Creep exponent of a pinned ferroelectric domain wall

1. Conventions and premises

A film of thickness h has polarization +P or −P along its normal. A 180° wall, which contains the normal, separates the two domains. A uniform field E > 0 acts along the normal inside the film. The wall is described by its displacement u(x) from a reference plane, counted positive when the domain parallel to the field grows.

The coordinate x has d components. For a sheet, d = 2. For a line, d = 1: u is the same at all depths in the film, and x runs along the wall in the film plane. In both cases a quantity per unit wall area becomes a quantity per unit d-dimensional volume on multiplication by h^(2−d). The scaling steps are written for general d < 4.

Notation: kT is the thermal energy, ⟨…⟩ is the average over arrangements of the defects, and ~ means equality up to a pure number independent of length and field.

P1. Short-range elasticity. The wall has energy σ per unit area, independent of its orientation. The function u(x) is single-valued and its slope is small. The model contains no long-range electrostatic or strain energy.

P2. Random-bond disorder. Immobile point defects lie at independent random positions, with number density n. A defect changes the energy of a wall passing within a range ξ of it, and favours neither sign of the polarization. The resulting potential is taken to be Gaussian, with the covariance that these defects produce.

P3. Equilibrium scaling. At E = 0 and beyond a pinning length L_c, the wall is statistically self-affine. Over a distance L it is displaced by w ∝ L^ζ, with roughness exponent 0 ≤ ζ < 1. The defects produce free-energy differences ∝ L^θ between configurations that far apart, with θ > 0. No second scale of displacement or energy enters at large L. The exponents depend neither on T nor on the shape of the short-range covariance. Free-energy differences at fixed separation reach stationary statistics as L → ∞.

P4. Barriers. To advance, a segment of size L moves by a distance ~ w(L) over a barrier that scales with the same exponent θ. The field is weak enough to leave these zero-field scalings unchanged. It adds its own work to the energy.

P5. Activation. The wall advances by the growth of independent forward bulges. The highest barrier met during this growth is crossed at an Arrhenius rate, which sets the mean velocity. The prefactor varies at most as a power of E.

2. Energy of the wall

Elastic term. A tilted element has its area increased by the factor

(1 + |∇u|²)^(1/2) = 1 + |∇u|²/2 + …

By P1 the expansion is cut after the quadratic term. Dropping the constant leaves the energy density (c/2)|∇u|², with stiffness

c = σ h^(2−d).  (1)

Field term. The two domains have energy densities −PE and +PE. Reversing unit volume into the favoured state releases 2PE. The wall sweeps the volume h^(2−d) ∫u dᵈx, so the field acts as a uniform force density

f = 2PE h^(2−d).  (2)

Defect term. Let defect i, at position (xᵢ, uᵢ), contribute the energy −ε exp[−(u(xᵢ) − uᵢ)²/ξ²], where ε is its binding energy. Summing over defects and subtracting the mean, which does not depend on u, defines a potential V(x, u) with ⟨V⟩ = 0. The points (xᵢ, uᵢ) are independent and have density n h^(2−d). For such points Campbell's theorem gives the covariance as the density times the integral of the product of two single-defect terms:

⟨V(x, u) V(x′, u′)⟩ = δᵈ(x − x′) R(u − u′),  (3)

R(Δ) = n h^(2−d) ε² ∫ exp[−t²/ξ² − (t − Δ)²/ξ²] dt.

Complete the square: t² + (t − Δ)² = 2(t − Δ/2)² + Δ²/2. The Gaussian integral over all t then gives

R(Δ) = R₀ exp(−Δ²/2ξ²),  R₀ = (π/2)^(1/2) n h^(2−d) ε² ξ.  (4)

The covariance decays with Δ. The defect energy thus depends on where the wall is, and keeps no record of the volume it has swept. This is the random-bond property.

The three terms together:

H[u] = ∫ dᵈx [ (c/2)|∇u|² + V(x, u) − f u ].  (5)

3. Pinning length, energy and field

Take a bulge of size L and height w, u(x) = w φ(x/L), where the fixed shape φ vanishes on the boundary. Substituting x = L t in (5) separates the scales from the shape:

H_el = (c/2) w² L^(d−2) ∫ |∇φ|² dᵈt,  H_field = −f w Lᵈ ∫ φ dᵈt.  (6)

For a line with φ = sin πt on 0 ≤ t ≤ 1, these are H_el = π²cw²/(4L) and H_field = −2fwL/π. A change of shape changes the pure numbers and leaves the powers of w and L as they are.

Now take a flat segment of size L. By (3) its defect energy has variance R₀Lᵈ. A rigid shift by Δ changes this energy by a random amount of variance 2[R₀ − R(Δ)]Lᵈ. By choosing its position within a distance ~ ξ, the segment can therefore gain an energy ~ (R₀Lᵈ)^(1/2). By (6) this displacement relative to its neighbours costs ~ cξ²L^(d−2). The ratio is

gain/cost ~ (R₀Lᵈ)^(1/2) / (cξ²L^(d−2)) = (L/L_c)^((4−d)/2),

which defines the pinning length

L_c = (c²ξ⁴/R₀)^(1/(4−d)).  (7)

For d < 4 the ratio grows with L. Segments shorter than L_c are too stiff to bend by ξ. Longer segments bend to fit the defects.

Define the pinning energy U_c as the elastic scale at L_c. Define f_c as the force density whose work over the distance ξ equals it, f_c ξ L_cᵈ = U_c, and let E_c be the corresponding field in (2):

U_c = cξ²L_c^(d−2),  f_c = cξ/L_c²,  E_c = σξ/(2P L_c²).  (8)

Thermal condition. A thermal bulge of size L_c has cw²L_c^(d−2) ~ kT, so w² ~ ξ² kT/U_c. For kT ≪ U_c it is small against ξ, and the wall resolves the potential used in (7). We take kT ≪ U_c.

Condition for a line. Write L_c1 and L_c2 for (7) at d = 1 and d = 2. From (1) and (4), c² ∝ h^(4−2d) and R₀ ∝ h^(2−d). Hence L_c1³ = h L_c2², or

(L_c1/h)³ = (L_c2/h)².

The wall stays straight across the film when the thickness is below the pinning length of the sheet, h < L_c2. By the last equation this is equivalent to h < L_c1. The line description is used under this condition.

4. Energy exponent

The elastic estimate (6) contains the bare stiffness c. To use it beyond L_c we must show that the defects leave the stiffness unchanged.

Set E = 0 and impose a mean tilt g on a wall of size L. Write u = ũ + g·x, with ũ = 0 on the boundary. The cross term, proportional to g·∇ũ, integrates to zero, so

∫ |∇u|² dᵈx = ∫ |∇ũ|² dᵈx + g²Lᵈ.

The shifted wall ũ sees the potential V(x, ũ + g·x). Its covariance is

δᵈ(x − x′) R(ũ − ũ′ + g·(x − x′)) = δᵈ(x − x′) R(ũ − ũ′),

because the delta function sets x = x′. A Gaussian field is fixed by its mean and covariance, so the shifted potential has the same distribution as V. The partition function of the tilted wall is therefore distributed as that of the untilted wall, multiplied by exp(−cg²Lᵈ/2kT). For the free energy F,

⟨F(g)⟩ − ⟨F(0)⟩ = c g² Lᵈ/2.  (9)

The mean cost of a tilt is that of the defect-free wall, at every L and T.

A displacement w over a distance L is a tilt g ~ w/L. By (9) it costs ~ cw²L^(d−2), which is proportional to L^(d−2+2ζ). Compare this with the energy ∝ L^θ offered by the defects.

If the cost had the higher power, a long wall could not pay for the displacement w and would be smoother than P3 states. If the cost had the lower power, a long wall would gain by wandering further and would be rougher than P3 states. The powers are therefore equal:

θ = d − 2 + 2ζ.  (10)

The premise θ > 0 now reads ζ > 1 − d/2.

At L = L_c the displacement is ~ ξ and the energy is ~ U_c. Matching the power laws there, with λ = L/L_c ≥ 1, fixes their scales:

w(L) = ξ λ^ζ,  c w² L^(d−2) = U_c λ^θ.  (11)

5. Roughness of a line

Equation (10) is one relation between two exponents. For d = 1 a second follows from the statistics of the free energy.

Step 1: evolution along the line. Let Z(x, y) be the partition function at E = 0 of lines that start at the origin and end at u(x) = y. Add a slice of length dx, across which the line steps sideways by η. The slice has the weight

exp[−cη²/(2kT dx)] exp[−V dx/kT].

The first factor, once normalized, is a Gaussian in η with zero mean and variance kT dx/c. Average Z(x, y − η) over it and keep first order in dx:

∂Z/∂x = (kT/2c) ∂²Z/∂y² − (V/kT) Z.  (12)

Here δ(x − x′) in (3) is read as the limit of a narrow smooth function, so the ordinary chain rule holds.

Put Z = exp(−F/kT), and let a prime on F denote ∂/∂y. Then

∂Z/∂x = −(Z/kT) ∂F/∂x,  ∂²Z/∂y² = [F′²/(kT)² − F″/kT] Z.

Insert these in (12) and multiply by −kT/Z:

∂F/∂x = ν F″ − F′²/(2c) + V,  ν = kT/(2c).  (13)

This is the Kardar–Parisi–Zhang equation, with x in the role of time.

Step 2: modes. By P3 the exponents do not depend on the shape of R. Replace R(Δ) by Dδ(Δ), with the same integral D = (2π)^(1/2) R₀ξ. Take y periodic with period W. Expand the slope s = F′ as s = Σ s_q exp(iqy), with q an integer multiple of 2π/W and |q| ≤ q_max. Since F is periodic, s₀ = 0. Differentiating (13) with respect to y gives

ds_q/dx = −νq² s_q − (iq/2c) Σ_q′ s_q′ s_(q−q′) + iq V_q,  (14)

where ⟨V_q(x) V_q*(x′)⟩ = (D/W) δ(x − x′), the asterisk here denoting the complex conjugate.

Step 3: the linear part. Omit the quadratic term for the moment. The stationary solution is

s_q(x) = iq ∫₀^∞ exp(−νq²t) V_q(x − t) dt.

It is linear in V and hence Gaussian. Its variance is

⟨|s_q|²⟩ = q² (D/W) ∫₀^∞ exp(−2νq²t) dt = D/(2νW) = A/W,  A = cD/kT.

The variance is the same for every mode, and modes with different |q| are independent. With Parseval's relation ∫s² dy = W Σ|s_q|², the stationary probability density is

ρ[s] ∝ exp[−(1/2) ∫ (s²/A) dy].  (15)

Step 4: the quadratic term leaves (15) unchanged. Acting alone, this term gives ∂s/∂x = −(1/2c) ∂(s²)/∂y. Then

d/dx ∫ s² dy = −(1/c) ∫ s ∂(s²)/∂y dy = −(2/3c) ∫ ∂(s³)/∂y dy = 0,

by periodicity. The cutoff does not alter this result: the factor s in the integrand is orthogonal to the discarded modes. The flow thus stays on surfaces of constant ρ.

The flow also preserves volume in the space of modes. The derivative of the quadratic term in (14) with respect to s_q is −(iq/c)s₀ = 0, so the divergence vanishes. By Liouville's theorem, a volume-preserving flow leaves invariant any density that is a function of a conserved quantity.

The Fokker–Planck equation for ρ is a sum of two contributions, one from the linear terms with the noise and one from the quadratic term. Each vanishes on (15). Hence (15) is stationary for the full equation (14).

Step 5: free-energy differences. Integrate the slope from 0 to y, with 0 ≤ y ≤ W, and let q_max → ∞:

⟨[F(y) − F(0)]²⟩ = (A/W) Σ_(q≠0) 2(1 − cos qy)/q² = A y (1 − y/W).

For W → ∞, and for either sign of y,

⟨[F(y) − F(0)]²⟩ = A|y|.  (16)

The free energy performs a random walk as a function of the end point.

Step 6: matching. For a line of finite length L, the mean of F(L, y) − F(L, 0) is cy²/(2L), by (9) with g = y/L. By P3 its variance has the form

L^(2θ) G(|y|/L^ζ),

with some function G. For L → ∞ at fixed y this must tend to (16). Linearity in |y| requires G to be linear at small argument, which makes the variance proportional to L^(2θ−ζ)|y|. Independence of L then requires

2θ = ζ.  (17)

For d = 1, (10) reads θ = 2ζ − 1. Substitution in (17) gives 4ζ − 2 = ζ, so

ζ = 2/3,  θ = 1/3.  (18)

These values satisfy ζ < 1 and θ > 0, as P3 demands.

6. Barrier in a weak field

Return to general d and switch on the field. By P4 and (11), a forward bulge of size L meets a zero-field barrier a U_c λ^θ. By (6) the field does the work b f w Lᵈ on it. Here a and b are positive pure numbers, independent of L and E, which the scaling premises leave open.

From (8) and (11),

f w Lᵈ = (f/f_c) f_c ξ L_cᵈ λ^(d+ζ) = U_c (E/E_c) λ^(d+ζ).

Write p = d + ζ. The energy to be supplied for growth to size L is

U(λ) = U_c [ a λ^θ − b (E/E_c) λ^p ].  (19)

By (10) the difference of the two powers is

p − θ = 2 − ζ > 0.  (20)

The field term has the higher power. For any E > 0 it therefore dominates at large enough L, while for weak fields the pinning term dominates near L_c. A maximum lies between.

Set dU/dλ = 0:

a θ λ^(θ−1) = b p (E/E_c) λ^(p−1).

Divide by λ^(θ−1) and use (20). With the field scale

E₀ = [aθ/(bp)] E_c,  (21)

the condition becomes λ^(2−ζ) = E₀/E. It has one positive root. From here on an asterisk marks values at this root:

L* = L_c λ* = L_c (E₀/E)^(1/(2−ζ)).  (22)

The second derivative there is −aθ(2 − ζ)U_c λ*^(θ−2). It is negative, so the root is the maximum. The scaling laws (11) apply to this critical bulge when L* ≫ L_c, that is, for E ≪ E₀.

At the maximum, the field term in (19) is θ/p times the pinning term. Hence

U* = a U_c λ*^θ (1 − θ/p) = a U_c [(2 − ζ)/(d + ζ)] λ*^θ.

Insert (22):

U* = U₀ (E₀/E)^μ,  U₀ = a U_c (2 − ζ)/(d + ζ),  (23)

μ = θ/(2 − ζ) = (d − 2 + 2ζ)/(2 − ζ).  (24)

The numbers a and b enter U₀ and E₀ and are absent from μ. Since θ > 0, the barrier diverges as E → 0.

In terms of r = L/L*, (19) takes a form that contains no field:

U/U* = (p r^θ − θ r^p)/(p − θ).  (25)

For r < 1 the energy rises with size, and a bulge tends to shrink back. For r > 1 it falls, and the bulge tends to grow. It passes through zero at

r₁ = (p/θ)^(1/(2−ζ)).  (26)

At any fixed r > r₁ the energy lies below its starting value by a fixed multiple of U*. By detailed balance, the ratio of the return rate to the forward rate is then exp(−|U|/kT). This ratio tends to zero as U*/kT → ∞, and return jumps are dropped in that limit.

7. Creep law

By P5, critical bulges form at a rate proportional to exp(−U*/kT). Each advances its part of the wall by a distance ~ w(L*), which by (11) and (22) is a power of E. Collect this distance and the attempt rate in a prefactor v₀. The mean velocity is

v = v₀ exp[ −(U₀/kT) (E₀/E)^μ ],  μ = (d − 2 + 2ζ)/(2 − ζ).  (27)

Range of validity: premises P1 to P5, with d < 4, 1 − d/2 < ζ < 1, kT ≪ U_c, E ≪ E₀ and U* ≫ kT. A wall of finite length Λ must also contain the critical bulge. By (22), L* < Λ means E > E₀(L_c/Λ)^(2−ζ). The limits E → 0 below refer to an unbounded wall.

(i) The prefactor does not change the exponent. Let v₀ = v₁(E/E₀)^κ, with constants v₁ and κ. Then

ln(v₁/v) = (U₀/kT)(E₀/E)^μ + κ ln(E₀/E).

A positive power outgrows a logarithm, so ln[ln(v₁/v)] / ln(E₀/E) → μ as E → 0.

(ii) The wall has no linear mobility. The exponential in (27) falls faster than any power of E, so v/E → 0 as E → 0. Yet v > 0 for every E > 0 and T > 0 in the range of validity: the creep law has no threshold field.

(iii) For constant v₀, the logarithmic slope is

d ln v / d ln E = μ U*/kT.  (28)

It grows as the field is lowered.

(iv) From (24), dμ/dζ = (d + 2)/(2 − ζ)² > 0. At given d the creep exponent therefore determines the roughness exponent. Solving (24) for it,

ζ = (2 − d + 2μ)/(2 + μ).  (29)

8. Line wall in random-bond disorder

Insert d = 1 and ζ = 2/3 from (18). Then θ = 1/3, p = 5/3 and 2 − ζ = 4/3, so

μ = (1/3)/(4/3) = 1/4,

v = v₀ exp[ −(U₀/kT) (E₀/E)^(1/4) ].  (30)

The scales follow from (1), (4), (7), (8), (21) and (23):

c = σh,  R₀ = (π/2)^(1/2) n h ε² ξ,  L_c = (c²ξ⁴/R₀)^(1/3),

U_c = cξ²/L_c,  E_c = σξ/(2PL_c²),

U₀ = (4a/5) U_c,  E₀ = [a/(5b)] E_c.  (31)

By (22) and (11), the critical bulge has length and height

L* = L_c (E₀/E)^(3/4),  w* = ξ (E₀/E)^(1/2).  (32)

By (26), it becomes energetically favourable once it has grown to 5^(3/4) L*.

The pinning length can be eliminated from the barrier. The product U_c E_c^(1/4) contains L_c^(−3/2), which equals R₀^(1/2)/(cξ²). Therefore

U* = (4a/5) [a/(5b)]^(1/4) R₀^(1/2) [σξ/(2PE)]^(1/4).  (33)

At fixed E, σ, ξ and P, the barrier is proportional to ε(nh)^(1/2). Within the line regime h < L_c, a film four times as thick, or with four times the defect density, has twice the barrier.

9. Numerical illustration

Take a model of an ultrathin ferroelectric film with thickness h = 3 nm at T = 300 K. The following parameters are assumed round values, so the results are those of the model:

polarization P = 0.7 C/m²;
wall energy σ = 0.1 J/m²;
defect range ξ = 1 nm;
binding energy ε = 0.1 eV;
defect density n = 5 × 10²⁰ cm⁻³;
pure numbers a = 1 and b = 1;
constant prefactor v₀ = 10 m/s.

Equation (31) gives the stiffness c = 1.87 eV/nm and the disorder strength R₀ = 0.0188 eV²/nm. From these,

L_c = 5.71 nm,  U_c = 0.328 eV,  E_c = 2.19 × 10⁴ V/cm.

The pinning length exceeds the thickness, so the wall is a line in the sense of Section 3. The ratio U_c/kT is 12.7, which meets the thermal condition. The pinning volume hL_cξ holds 8.6 defects on average.

The constants of the creep law (30) are

U₀ = 0.262 eV,  U₀/kT = 10.1,  E₀ = 4380 V/cm.

Evaluate (32), (23) and (30) at three fields, each a quarter of the one before.

E = 800 V/cm: L* = 20.4 nm, w* = 2.34 nm, U* = 0.401 eV, U*/kT = 15.5, v = 1.8 × 10⁻⁶ m/s.

E = 200 V/cm: L* = 57.8 nm, w* = 4.68 nm, U* = 0.567 eV, U*/kT = 21.9, v = 3.0 × 10⁻⁹ m/s.

E = 50 V/cm: L* = 163 nm, w* = 9.36 nm, U* = 0.802 eV, U*/kT = 31.0, v = 3.4 × 10⁻¹³ m/s.

In all three cases the field is below E₀/5, the ratio U*/kT is at least 15.5, and the slope w*/L* is below 1/8. The wall is taken to be longer than the largest critical bulge.

The velocity bends ever more steeply downward as the field is lowered, as the logarithmic plot of (30) for the model film at T = 300 K shows. The two straight lines meet it at E = 800 V/cm: one is a linear mobility, v ∝ E, and the other is the tangent power law, with the exponent 3.88 given there by (28). At lower fields the creep velocity falls below both, yet it has no threshold.

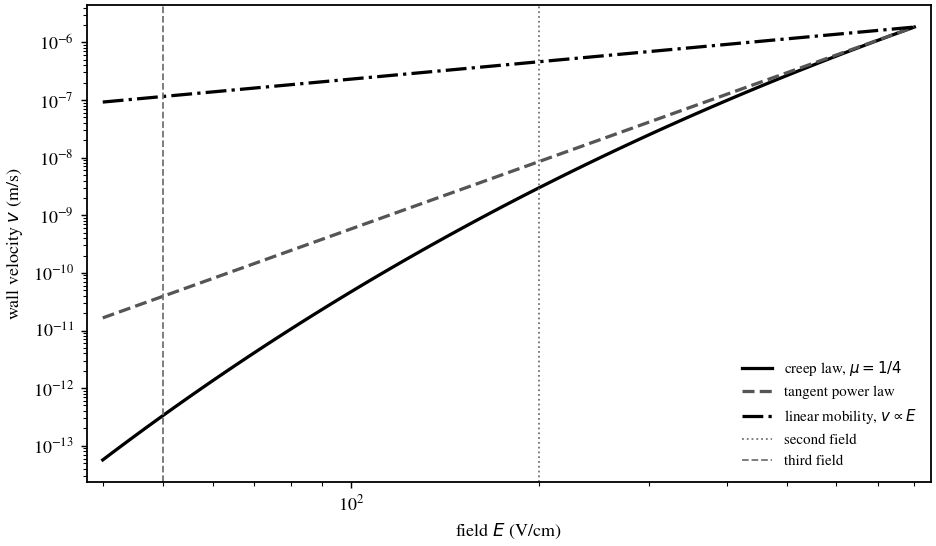

From the first field to the last, E falls by a factor of 16. The critical bulge becomes 8 times as long and 4 times as high. The barrier, proportional to E^(−1/4), doubles. The logarithmic slope (28) rises from 3.88 to 7.76, and the velocity falls by a factor of 5.4 × 10⁶. The time for the model wall to creep 100 nm grows from 0.054 s to 3.0 × 10⁵ s.